# Porosity scaling of subcritical crack-growth curves

## Statement

Let a flat crack run through a porous film and meet solid over the fraction $s=1-p$ of its plane, with $0\le p<1$. Let the solid ligaments keep the bond density and rupture kinetics of the dense material, and let the front be straight, with its load shared equally among its bonds. Under premises P1–P5 below, the crack velocities of the porous film ("por") and the dense material ("den") are related by

$$v_{\rm por}(G)=v_{\rm den}\!\left(\frac{G}{1-p}\right),\tag{1}$$

where $G$ is the energy release rate per unit nominal crack area, solid and pores together. The threshold $G_{\rm th}$ for crack advance and the slope $S=d\ln v/dG$ obey

$$G_{\rm th,por}=(1-p)\,G_{\rm th,den},\qquad S_{\rm por}=\frac{S_{\rm den}}{1-p},\tag{2}$$

where the two slopes are taken **at equal crack velocity**. The curve of $\ln v$ against $G$ is thus compressed toward $G=0$ by the factor $1-p$, with no change of the velocity scale.

## Premises and conventions

**P1. Geometry.** The crack lies in the plane $z=0$ and advances along $x$. Its front is straight, parallel to $y$ and of length $W$. The nominal area is the projected area of one crack face. The pores are small compared with $W$ and are so distributed that the same fraction of the front lies in solid at every front position.

**P2. Bonds.** Within the solid, each bond that crosses the plane occupies a cell of length $a$ along $x$ and width $b$ along $y$. The number of bonds per unit solid area is $N=1/(ab)$. The lengths $a$ and $b$ are the same in the ligaments and in the dense material, and the pores contain no bonds. Bond counts are large and are treated as continuous.

**P3. Energy.** The body is elastic apart from bond rupture at the front. The energy release rate is $G=-d\Pi/dA$, where $A$ is the nominal crack area and $\Pi$ is the potential energy of the body and its loading system. For the porous film, $\Pi$ is that of the porous body, with its own stiffness and stress.

**P4. Equal sharing.** All bonds on the front are loaded equally, so that each rupture releases the same mechanical energy $w$.

**P5. Kinetics.** Bonds break at the front and nowhere else. A front bond has a mean net rupture rate $r(w)$, counted as ruptures minus re-formations per unit time. The function $r$ is the same in the ligaments and in the dense material, and both are taken at the same temperature and the same chemical potential of any reactive species at the front. There is a value $w_{\rm th}>0$ such that $r\le0$ for $w\le w_{\rm th}$, while $r>0$ and $dr/dw>0$ for $w>w_{\rm th}$.

## Proof

### Step 1. Counting the bonds

Let $\chi(x,y,z)$ equal 1 in the solid and 0 in a pore. The solid fraction $\ell$ of the front at position $x$, and the solid fraction $s$ of a stretch of the plane of length $L$, are

$$\ell(x)=\frac1W\int_0^W\chi(x,y,0)\,dy,\qquad s=\frac1L\int_0^L\ell(x)\,dx .$$

By P1, $\ell$ does not depend on $x$, so $\ell=s$. A further average over $z$ shows that the solid volume fraction is the mean of the area fractions of all parallel planes, which is the Delesse relation. If these planes all have the same solid fraction, $p$ equals the volume porosity. Otherwise $p$ in Eq. (1) is the pore fraction of the crack plane itself.

The front has a length $sW$ in solid, and by P2 each bond takes up a width $b$ of it. The number of bonds on the front is therefore

$$n=\frac{sW}{b}.\tag{3}$$

An advance through a distance $X$ sweeps the nominal area $WX$, of which $sWX$ is solid. The number of bonds broken in this advance is

$$M=sNWX.\tag{4}$$

### Step 2. Energy released per bond

Let the front advance by one cell length, $X=a$. By P3 the mechanical energy released is $GWa$. By Eq. (4) the number of bonds broken is $sNWa$, which equals $n$ because $Na=1/b$. By P4 these bonds share the energy equally, so

$$w=\frac{GWa}{sNWa}=\frac{G}{sN}.\tag{5}$$

At a given $G$, a bond of the porous film thus receives $1/s$ times the energy that a bond of the dense material receives.

### Step 3. Crack velocity

By P5 each of the $n$ front bonds breaks at the net rate $r(w)$, so $dM/dt=n\,r(w)$. Differentiating Eq. (4) gives $dM/dt=sNWv$, where $v=dX/dt$ is the mean velocity of the front. Equating the two expressions and inserting Eq. (3),

$$sNWv=\frac{sW}{b}\,r(w),\qquad\text{so}\qquad v=\frac{r(w)}{Nb}=a\,r(w).$$

The factor $s$ cancels because the pores reduce the number of bonds to be broken per unit advance and the number of bonds breaking in parallel in the same proportion. With Eq. (5), and with $s=1$ for the dense material,

$$v_{\rm por}(G)=a\,r\!\left(\frac{G}{sN}\right),\qquad v_{\rm den}(G)=a\,r\!\left(\frac{G}{N}\right).\tag{6}$$

Replacing $G$ by $G/s$ in the second expression gives the first. This proves Eq. (1) for any rate function that satisfies P5.

### Step 4. Threshold and slope

By P5 the crack advances when $w>w_{\rm th}$. Equation (5) turns this condition into $G>sNw_{\rm th}$. Hence $G_{\rm th,den}=Nw_{\rm th}$ and $G_{\rm th,por}=sNw_{\rm th}$, which is the first relation of Eq. (2).

Above threshold the velocity is positive, and the chain rule applied to the logarithm of Eq. (1) gives

$$S_{\rm por}(G)=\frac1s\,S_{\rm den}\!\left(\frac Gs\right).\tag{7}$$

By Eq. (1), the point $G$ of the porous curve and the point $G/s$ of the dense curve have the same velocity. Both curves rise strictly above threshold, so each positive velocity belongs to a single point of each. Equation (7) is therefore the second relation of Eq. (2), and the loads needed for a given velocity satisfy

$$G_{\rm por}(v)=s\,G_{\rm den}(v).\tag{8}$$

This completes the proof.

## Corollaries

**Logarithmic slope.** Multiplying Eq. (7) by $G$ gives $G\,S_{\rm por}(G)=(G/s)\,S_{\rm den}(G/s)$. The exponent $d\ln v/d\ln G$ at a given velocity is therefore independent of porosity.

**Two porosities.** For two films of the same solid with solid fractions $s_1$ and $s_2$, Eq. (6) gives

$$v_2(G)=v_1\!\left(\frac{s_1}{s_2}\,G\right).\tag{9}$$

All such films fall on one curve when $v$ is plotted against $G/s$.

**Stress intensity factor.** Let each material act as an isotropic elastic continuum in mode I and plane strain, with $E'=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ is Poisson's ratio. Irwin's relation $K^2=E'G$ and Eq. (8) then give

$$\frac{K_{\rm por}(v)}{K_{\rm den}(v)}=\sqrt{(1-p)\,\frac{E'_{\rm por}}{E'_{\rm den}}}\,.$$

## Thermally activated rupture

Let $\Delta g>0$ be the free-energy cost of breaking one unloaded bond, including its reaction with the environment. Under load a rupture changes the total free energy by $\Delta g-w$. Detailed balance at temperature $T$ requires the rupture and re-formation rates to satisfy $k_+/k_-=\exp[(w-\Delta g)/k_BT]$, where $k_B$ is the Boltzmann constant. As a further premise, let the bias $w-\Delta g$ act equally on the two barriers:

$$k_\pm=k_0\exp\!\left(\pm\frac{w-\Delta g}{2k_BT}\right),$$

with $k_0$ independent of $w$. The net rate is

$$r=k_+-k_-=2k_0\sinh\frac{w-\Delta g}{2k_BT},$$

which satisfies P5 with $w_{\rm th}=\Delta g$. Define

$$v_0=2ak_0,\qquad \eta=2Nk_BT,\qquad G_{\rm th,den}=N\Delta g .$$

Equation (6) then becomes

$$v_{\rm por}=v_0\sinh u_{\rm por},\qquad u_{\rm por}=\frac{G-sG_{\rm th,den}}{s\eta},\tag{10}$$

and $v_{\rm den}$ and $u_{\rm den}$ follow on setting $s=1$. Solving for the load gives

$$G_{\rm por}(v)=s\left[G_{\rm th,den}+\eta\,\operatorname{arsinh}\frac{v}{v_0}\right].\tag{11}$$

Differentiating the logarithm of Eq. (10) above threshold gives

$$S_{\rm por}=\frac{\coth u_{\rm por}}{s\eta}=\frac{1}{s\eta}\sqrt{1+\frac{v_0^2}{v^2}}\,.\tag{12}$$

For $v/v_0\to\infty$ the slope tends to $1/(s\eta)$. The product of this limiting slope and the threshold is $\Delta g/(2k_BT)$, independent of porosity.

Now compare the two materials at equal load, with $G>G_{\rm th,den}$ and $p>0$. The arguments differ by $u_{\rm por}-u_{\rm den}=pG/(s\eta)$, so $u_{\rm por}>u_{\rm den}>0$. Writing $\sinh u=\tfrac12e^{u}(1-e^{-2u})$, and using the fact that $\coth u$ decreases for $u>0$,

$$\frac{v_{\rm por}}{v_{\rm den}}=e^{pG/(s\eta)}\,\frac{1-e^{-2u_{\rm por}}}{1-e^{-2u_{\rm den}}}>e^{pG/(s\eta)},\qquad \frac{S_{\rm por}}{S_{\rm den}}=\frac1s\,\frac{\coth u_{\rm por}}{\coth u_{\rm den}}<\frac1s .\tag{13}$$

## Illustration: a film before and after porogen removal

Consider a model porogen-templated dielectric film at 300 K. Before removal, the porogen domains are assumed to bridge the crack plane with the same bond density and rate function as the matrix, so the filled film is the dense reference. Removal is assumed to empty these domains and to leave the matrix and the environment at the front unchanged. It opens an assumed pore fraction $p$ = 0.3 of the crack plane. The shift computed below comes from this loss of bonded area: if the porogen carried no bonds, the two states would have $s_1=s_2$ and, by Eq. (9), the same curve.

The assumed bond parameters are $a$ = 0.4 nm, $b$ = 0.4 nm, $\Delta g$ = 1.0 eV and $k_0$ = 1 s⁻¹. They give $N$ = 6.25 nm⁻², $v_0$ = 0.800 nm/s and $\eta$ = 0.0518 J/m². Equations (10)–(12) yield the following values for the model, with a reference velocity $v_*$ = 1000 nm/s.

| Quantity | Before removal | After removal |
|---|---|---|
| Bonds per nominal area (nm⁻²) | 6.25 | 4.38 |
| Threshold $G_{\rm th}$ (J/m²) | 1.00 | 0.701 |
| Load $G$ at $v_*$ (J/m²) | 1.41 | 0.985 |
| Slope $S$ at $v_*$ (m²/J) | 19.3 | 27.6 |
| Energy per bond $w$ at $v_*$ (eV) | 1.40 | 1.40 |
| Exponent $d\ln v/d\ln G$ at $v_*$ | 27.2 | 27.2 |

Removal multiplies the threshold by 0.700 and the slope at equal velocity by 1.43. The energy per bond and the exponent at $v_*$ are unchanged.

How much load does each film need to drive the crack at a given velocity? The figure shows this load, from Eq. (11) at 300 K, before removal and after removal with $p$ = 0.3: each curve levels off at its threshold for $v\ll v_0$ and rises linearly in $\ln v$ for $v\gg v_0$, with the same $v_0$ = 0.800 nm/s. At every velocity the emptied film needs 0.700 times the load of the filled film, as Eq. (8) requires.

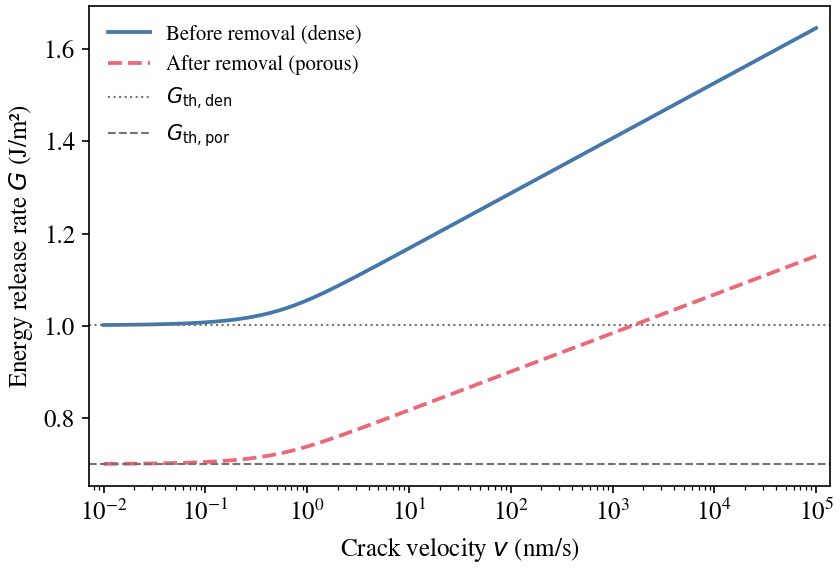

A load of 0.9 J/m² lies between the two thresholds. At this load the crack does not advance in the filled film, whereas it grows at 97.1 nm/s in the emptied film.

A load of 1.1 J/m² exceeds both thresholds. The velocity is then 2.63 nm/s before removal and 2.42 × 10⁴ nm/s after it. In agreement with Eq. (13), the velocity ratio of 9210 lies above the exponential bound of 9000, and the slope ratio at this common load, 1.37, lies below the equal-velocity ratio of 1.43.